# Stability limit of the truncated Taylor exponential

## Statement

In atomic units, let Kohn–Sham coefficients obey $iS\dot c=Hc$, with constant Hermitian $H\neq0$ and constant positive definite overlap $S$. Let $E_-$ and $E_+$ be the lowest and highest eigenvalues of $Hc=ESc$, and $E_{\max}=\max(|E_-|,|E_+|)$. The step

$$c\to\sum_{k=0}^{n}\frac{(-i\,\Delta t\,S^{-1}H)^k}{k!}\,c$$

is called stable if no norm $c^\dagger Sc$ increases. Orders one and two are unstable for every $\Delta t>0$. Order three requires $\Delta t\le\sqrt3/E_{\max}$, and order four

$$\Delta t\le\Delta t_{\max}=\frac{2\sqrt2}{E_{\max}}.$$

## Proof

The eigenvectors are $S$-orthogonal. Each is multiplied by $g_n=\sum_{k=0}^n(-ix)^k/k!$, a function of the dimensionless product $x=E\Delta t$. Adding squared real and imaginary parts gives

$$|g_1|^2=1+x^2,\qquad |g_2|^2=1+\frac{x^4}{4},$$

$$|g_3|^2=1-\frac{x^4}{12}+\frac{x^6}{36},\qquad |g_4|^2=1-\frac{x^6}{72}+\frac{x^8}{576}.$$

The first two exceed one for $x\ne0$. The others are at most one for $x^2\le3$ and $x^2\le8$, respectively.

## Regimes of the fourth-order step

**Small $|x|$.** Expanding $e^{ix}g_4$ gives

$$\ln g_4=-ix+\frac{ix^5}{120}-\frac{x^6}{144}+O(x^7).$$

To leading order, frequencies shrink by the fraction $x^4/120$, and a level loses the norm fraction $\delta=tE^6\Delta t^5/72\ll1$ in time $t$. A prescribed $\delta$ therefore allows steps up to

$$\Delta t_\delta=\left(\frac{72\,\delta}{tE^6}\right)^{1/5}.$$

**Crossover.** Damping is strongest at $x^2=6$, where $|g_4|^2=1/4$. It turns into growth at the limit: for $|x|=2\sqrt2(1+\epsilon)$, $|g_4|^2=1+128\epsilon/9+O(\epsilon^2)$.

The turn from damping into growth appears in the plot of $|g_n|^2$ against $x=E\Delta t$, drawn on a logarithmic scale for orders one to four. The fourth-order curve stays close to one at small $x$, falls to $1/4$ at $x=\sqrt6$ and then rises steeply through one at $x=2\sqrt2$. The third-order curve dips only slightly and crosses one already at $x=\sqrt3$, while orders one and two lie above one for every $x\ne0$.

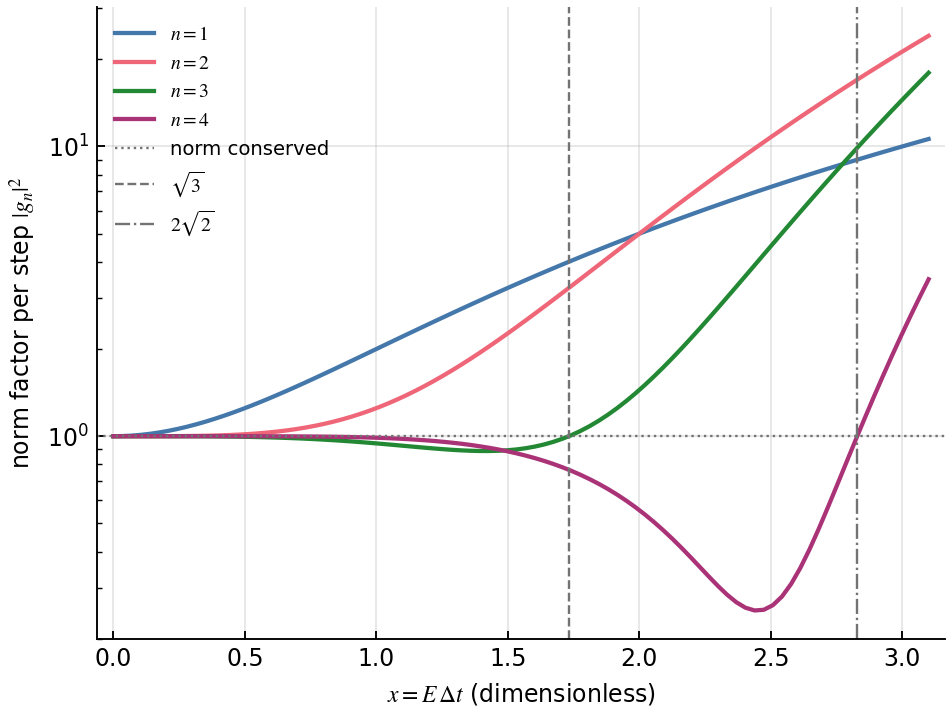

**Large $|x|$.** Factoring out the highest power gives $|g_4|=(x^4/24)[1-4/x^2+O(x^{-4})]$.

## Regimes of spatial resolution

**Grid.** On a periodic cubic grid of spacing $h$, with even point counts and three-point differences, the kinetic eigenvalues $\sum_{j=1}^3(1-\cos k_jh)/h^2$ reach $6/h^2$. A potential bounded independently of $h$ shifts them by $O(1)$, so $\Delta t_{\max}=(\sqrt2/3)h^2[1+O(h^2)]$.

**Gaussians.** Assume a model $H$ comprising kinetic energy and two bare nuclei of charge $Z$ at separation $R$, with the potential vanishing at infinity. For normalised s functions $e^{-ar^2}$ and $e^{-br^2}$ centred a distance $d$ apart, the Gaussian product theorem gives

$$S_{ab}=\left(\frac{4\mu}{p}\right)^{3/4}e^{-\mu d^2},\qquad H_{ab}=S_{ab}\left[\mu(3-2\mu d^2)-Z\sum_C\frac{\operatorname{erf}(\sqrt p\,r_C)}{r_C}\right].$$

Here $p=a+b$, $\mu=ab/p$, and $r_C$ is the distance from the product's centre to nucleus $C$. For exponent $\alpha$ on one nucleus, the diagonal element is

$$\bar E=\frac32\left(\alpha-\sqrt{\alpha_0\alpha}\right)-\frac ZR\operatorname{erf}(\sqrt{2\alpha}\,R),\qquad \alpha_0=\frac{32Z^2}{9\pi}.$$

Kinetic energy and on-site attraction cross at $\alpha_0$. Since $\bar E$ is a Rayleigh quotient, $\Delta t_{\max}\le2\sqrt2/|\bar E|$. The limits are

$$\bar E=-3\sqrt{\alpha_0\alpha}\left[1-\tfrac12\sqrt{\alpha/\alpha_0}+O(\alpha)\right],\qquad\alpha\to0,$$

$$\bar E=\tfrac32\alpha\left[1-\sqrt{\alpha_0/\alpha}+O(1/\alpha)\right],\qquad\alpha\to\infty.$$

For tight functions the bound falls as $1/\alpha$, the squared width replacing $h^2$.

## Numbers for model N₂

Take $Z=$ 7, so $\alpha_0=$ 55.5 bohr⁻². Assume $R=$ 2 bohr and $M$ s functions per atom, with exponents rising from an assumed 0.25 bohr⁻² by an assumed ratio 4 to $\alpha$. Diagonalisation gives the model's values:

| $M$ | $\alpha$ (bohr⁻²) | $E_-$ (hartree) | $E_+$ (hartree) | $\Delta t_{\max}$ (fs) |
|---|---|---|---|---|
| 4 | 16 | −25.5 | 2.79 | 0.00269 |
| 5 | 64 | −27.5 | 76.5 | 8.94 × 10⁻⁴ |
| 7 | 1024 | −28.0 | 2200 | 3.11 × 10⁻⁵ |
| 9 | 16384 | −28.0 | 3.93 × 10⁴ | 1.74 × 10⁻⁶ |

Between $M=4$ and $M=5$, control passes from the core level to the highest level. At $M=9$, $E_+$ is 1.70 times $\bar E(\alpha)$, so the single-function bound overestimates the step by that factor.

For this basis, allowing the core level a loss $\delta=$ 10⁻⁶ over a time $t=$ 400 atomic units (9.68 fs) gives $\Delta t_\delta=$ 1.99 × 10⁻⁵ fs. Stability is the tighter constraint once $E_{\max}$ exceeds $2\sqrt2/\Delta t_\delta=$ 3440 hartree. The $M=9$ basis lies beyond this crossover and needs at least 5.55 × 10⁶ steps.